\section*{Four-state model of stimulated X-ray emission in a metal line}

\subsection*{States and conventions}

I take a model metal line, pumped so that some atoms carry a core hole, and send a weak X-ray seed along its length $L$. Each active atom has four hole states. The upper state $|u\rangle$ has the hole in an $s$ shell, and the lower states $|x\rangle,|y\rangle,|z\rangle$ have it in a $p$ shell. Spin is left out, so the degeneracies are $g_u=1$ and $g_l=3$. A $p$ electron that fills the $s$ hole takes the atom from $|u\rangle$ to a lower state and emits a photon of energy $\hbar\omega_0$.

The premises are these. The coupling is of electric-dipole form, with one real matrix element $d=\langle u|D_k|k\rangle$ for $k=x,y,z$ and all other elements between $|u\rangle$ and the lower states zero. The level $u$ decays at total rate $\Gamma_u$, and each lower state at $\Gamma_l$. Of the rate $\Gamma_u$, a part $A$ is the radiative decay to the three lower states together; every other decay leaves the four-state space. There is no other broadening. All rates are in inverse seconds, and $\hbar$ times a rate is a width in energy. Widths are full widths at half maximum.

\subsection*{Populations}

An incoherent pump creates upper-state atoms at rate $R$ per volume and is steady while the seed passes. The three lower states are fed equally, because their dipole elements are equal. Without the seed,
\begin{equation}
0=R-\Gamma_uN_u,\qquad 0=\tfrac13AN_u-\Gamma_l n_k ,
\end{equation}
where $N_u$ is the upper density and $n_k$ the density in one lower state. With $N_l=n_x+n_y+n_z$ I get
\begin{equation}
N_u=\frac{R}{\Gamma_u},\qquad N_l=\frac{A}{\Gamma_l}N_u .
\label{eq:pop}
\end{equation}

\subsection*{Why both level widths enter}

Let the seed be polarised along $z$, with field $E(t)=E_0\cos\omega t$. It couples $|u\rangle$ to $|z\rangle$ alone. The amplitudes of these states decay at $\Gamma_u/2$ and $\Gamma_l/2$, so their product, the coherence $\rho_{uz}$, decays at half the sum:
\begin{equation}
\dot\rho_{uz}=-\left(i\omega_0+\frac{\Gamma}{2}\right)\rho_{uz}
+\frac{i\,d\,E(t)}{\hbar}\,(\rho_{zz}-\rho_{uu}),
\qquad \Gamma=\Gamma_u+\Gamma_l .
\end{equation}
Pump and spontaneous decay feed populations and add no source to this coherence. I hold the populations at their values without the seed and keep the part of the field that rotates as $e^{-i\omega t}$. The stationary solution is
\begin{equation}
\rho_{uz}=\frac{dE_0}{2\hbar}\,
\frac{\rho_{zz}-\rho_{uu}}{\omega_0-\omega-i\Gamma/2}\,e^{-i\omega t}.
\end{equation}

The polarisation is $2Nd\,\mathrm{Re}\,\rho_{uz}$ for a density $N$ of active atoms. Its cycle-averaged work, divided by the intensity $\varepsilon_0cE_0^2/2$ (background index one), is the absorption coefficient. With the sign reversed it is the gain coefficient
\begin{equation}
g(\omega)=\frac{\omega_0d^2}{\hbar\varepsilon_0c}\,
\frac{\Gamma/2}{(\omega-\omega_0)^2+\Gamma^2/4}\,(N_u-n_z).
\label{eq:gain}
\end{equation}
Here I have set $\omega=\omega_0$ in the prefactor, which is the narrow-line premise. At line centre the factor in front of $N_u-n_z$ is the cross section
\begin{equation}
\sigma=\frac{2\omega_0d^2}{\hbar\varepsilon_0c\,\Gamma}.
\label{eq:sigd}
\end{equation}

\subsection*{Trading the dipole for the radiative rate}

For one lower state the golden rule, summed over photon polarisations, gives the free-space rate
\begin{equation}
A_k=\frac{\omega_0^3d^2}{8\pi^2\varepsilon_0\hbar c^3}\int\sin^2\theta\,d\Omega
=\frac{\omega_0^3d^2}{3\pi\varepsilon_0\hbar c^3}.
\end{equation}
The three lower states give $A=3A_k$. Eliminating $d$ from \eqref{eq:sigd} with $\lambda=2\pi c/\omega_0$ leaves
\begin{equation}
\boxed{\;\sigma=\frac{\lambda^2}{2\pi}\,\frac{A}{\Gamma},\qquad \Gamma=\Gamma_u+\Gamma_l\;}
\label{eq:sig}
\end{equation}

The three lower states matter here. If I kept $|u\rangle$ and $|z\rangle$ alone, the radiative rate would be $A_k$ while \eqref{eq:sigd} stayed the same, and the prefactor would become $3\lambda^2/2\pi$. That is the cross section of a dipole aligned with the field. The four-state atom has no preferred axis: for another linear polarisation I choose the lower basis along it, and the equal populations keep their form.

\subsection*{Gain along the line}

Since $n_z=N_l/3$, the resonant gain exponent at line centre is
\begin{equation}
G=\sigma\left(N_u-\frac{N_l}{3}\right)L
=\sigma N_uL\left(1-\frac{A}{3\Gamma_l}\right).
\label{eq:G}
\end{equation}
The last form uses \eqref{eq:pop}. Positive resonant gain therefore requires $A<3\Gamma_l$: the lower states must empty fast enough.

Let all other absorption have a coefficient $\kappa$ that is constant over the line. I leave out spontaneous photons emitted into the beam. Each frequency of the seed then obeys $dI/ds=(g-\kappa)I$ along the path $s$, and with $x=2(\omega-\omega_0)/\Gamma$,
\begin{equation}
I(x,L)=I_0\exp\left(\frac{G}{1+x^2}-\kappa L\right).
\label{eq:out}
\end{equation}
The net exponent at line centre is $G-\kappa L$.

\subsection*{Narrowing}

Let the seed be spectrally flat across the line. Half of the peak intensity is reached where
\begin{equation}
\frac{G}{1+x^2}=G-\ln2 ,
\end{equation}
and $\kappa L$ has dropped out. Solving for $x$ and multiplying by $\Gamma$ gives the width
\begin{equation}
\boxed{\;\Delta\omega=\Gamma\sqrt{\frac{\ln2}{G-\ln2}}\;}
\label{eq:width}
\end{equation}
So the $G$ in the width is the resonant exponent \eqref{eq:G}, before the flat absorption is subtracted.

Equation \eqref{eq:width} needs $G>\ln2$. The far wings of \eqref{eq:out} stay at the level $I_0e^{-\kappa L}$, and for smaller $G$ the peak is less than twice as high as that. The width equals $\Gamma$ at $G=2\ln2$ and is smaller than $\Gamma$ beyond it.

If I first subtract the level $I_0e^{-\kappa L}$, the remaining line is proportional to $\exp[G/(1+x^2)]-1$. Its half-maximum condition gives
\begin{equation}
\Delta\omega_{\rm ex}=\Gamma\sqrt{\frac{G}{\ln[(1+e^{G})/2]}-1}.
\label{eq:excess}
\end{equation}
This width exists for every $G>0$ and tends to $\Gamma$ as $G\to0$. It lies below \eqref{eq:width} wherever both exist, because $\ln[(1+e^G)/2]>G-\ln2$.

At what gain does it stop mattering whether the level $I_0e^{-\kappa L}$ is subtracted before the width is read off? The plot shows $\Delta\omega$ and $\Delta\omega_{\rm ex}$ in units of $\Gamma$ against the resonant exponent $G$, the only parameter left in these ratios. At small $G$ the two lie on opposite sides of $\Gamma$, but by about $G=5$ they nearly coincide, and both continue to narrow as $G$ grows.

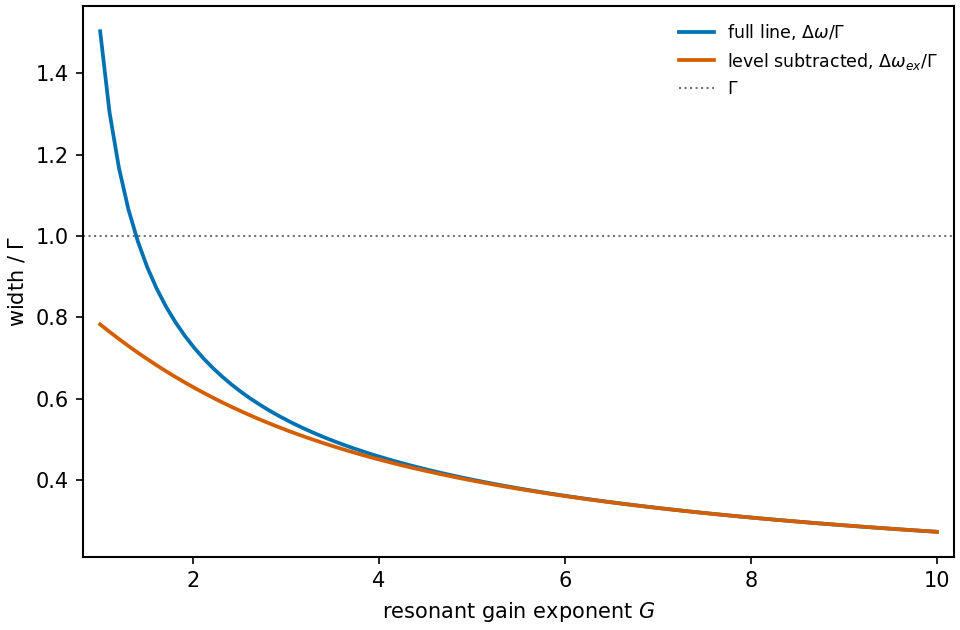

\subsection*{Numbers for the model line}

All inputs are assumed parameters of the model. The photon energy is 8000 eV. The level widths are $\hbar\Gamma_u=$ 1.4 eV and $\hbar\Gamma_l=$ 0.6 eV, and the radiative part is $\hbar A=$ 0.5 eV. The upper density is $N_u=$ 10²¹ cm$^{-3}$, the length is $L=$ 0.001 cm, and the flat absorption coefficient is $\kappa=$ 500 cm$^{-1}$.

The wavelength is 1.55 \AA{} and the total width is $\hbar\Gamma=$ 2.00 eV. From \eqref{eq:sig},
\begin{equation}
\sigma=\frac{\lambda^2}{2\pi}\frac{A}{\Gamma}
\end{equation}
comes to 9.56 × 10⁻¹⁸ cm$^2$. The corresponding dipole length $d/e$, with $e$ the elementary charge, is 0.0114 \AA. Putting $\Gamma_u$ alone in the denominator would overstate the cross section by a factor of 1.43.

Equation \eqref{eq:pop} gives $N_l=$ 8.33 × 10²⁰ cm$^{-3}$. The effective inversion $N_u-N_l/3$ is 7.22 × 10²⁰ cm$^{-3}$, so the resonant exponent is $G=$ 6.90. The flat absorption takes away $\kappa L=$ 0.500. The net exponent is 6.40, and the seed at line centre grows by a factor of 603.

The transmitted line has a width of 0.668 eV. Had I put the net exponent into \eqref{eq:width}, I would have found 0.697 eV, which is too wide. The same pumping over half and over twice the length gives the following.

\begin{center}
\begin{tabular}{cccc}
length & $G$ & $\hbar\Delta\omega$ (eV) & $\hbar\Delta\omega_{\rm ex}$ (eV)\\
\hline
$L/2$ & 3.45 & 1.00 & 0.974\\
$L$ & 6.90 & 0.668 & 0.668\\
$2L$ & 13.8 & 0.460 & 0.460
\end{tabular}
\end{center}

\subsection*{Is the seed weak enough?}

I held the populations fixed, so I now let the seed act on them. For a photon flux $\Phi$ at line centre the transfer rate between $|u\rangle$ and $|z\rangle$ is $W=\sigma\Phi$, and the stationary balances become
\begin{align}
R&=\Gamma_uN_u+W(N_u-n_z),\\
\Gamma_l n_z&=\tfrac13AN_u+W(N_u-n_z).
\end{align}
Solving them for the inversion gives
\begin{equation}
N_u-n_z=\frac{(R/\Gamma_u)\,b}{1+W\,(b/\Gamma_u+1/\Gamma_l)},
\qquad b=1-\frac{A}{3\Gamma_l}.
\label{eq:sat}
\end{equation}
The result is unsaturated when the second term in the denominator is small against one at the exit, where the flux at line centre is largest if $G>\kappa L$.

I assume a total seed flux of 10²⁷ cm$^{-2}$\,s$^{-1}$. Spreading it over frequency cannot raise the transfer rate above $\sigma$ times the total flux, and no frequency grows by more than the factor at line centre. To first order in the flux, the relative loss of inversion is thus at most 0.828 percent anywhere along the line.

\subsection*{Comparison with the general statement}

For levels with degeneracies $g_u$ and $g_l$, equally populated within each level, the Einstein relations give the stimulated-emission cross section
\begin{equation}
\sigma_{ul}(\omega)=\frac{\lambda^2}{4}\,A\,f(\omega),\qquad \int f(\omega)\,d\omega=1,
\end{equation}
and the absorption cross section $\sigma_{lu}=(g_u/g_l)\,\sigma_{ul}$. A lifetime-broadened line has a Lorentzian $f$ of width $\Gamma=\Gamma_u+\Gamma_l$, whose peak value is $2/(\pi\Gamma)$. The peak cross section is then $(\lambda^2/2\pi)(A/\Gamma)$, as in \eqref{eq:sig}. The gain exponent is
\begin{equation}
G=\sigma\left(N_u-\frac{g_u}{g_l}N_l\right)L ,
\end{equation}
and with $g_u=1$, $g_l=3$ this is \eqref{eq:G} term by term.

The width \eqref{eq:width} follows from the Lorentzian shape and exponential growth, so it holds for any degeneracies once $G$ is given. The four states thus reproduce all three parts of the general statement: the cross section with the sum of both level widths, the inversion weighted by degeneracy, and the narrowing set by the resonant exponent. The shared premises are a steady uniform pump, a flat weak seed, flat background absorption and lifetime broadening alone.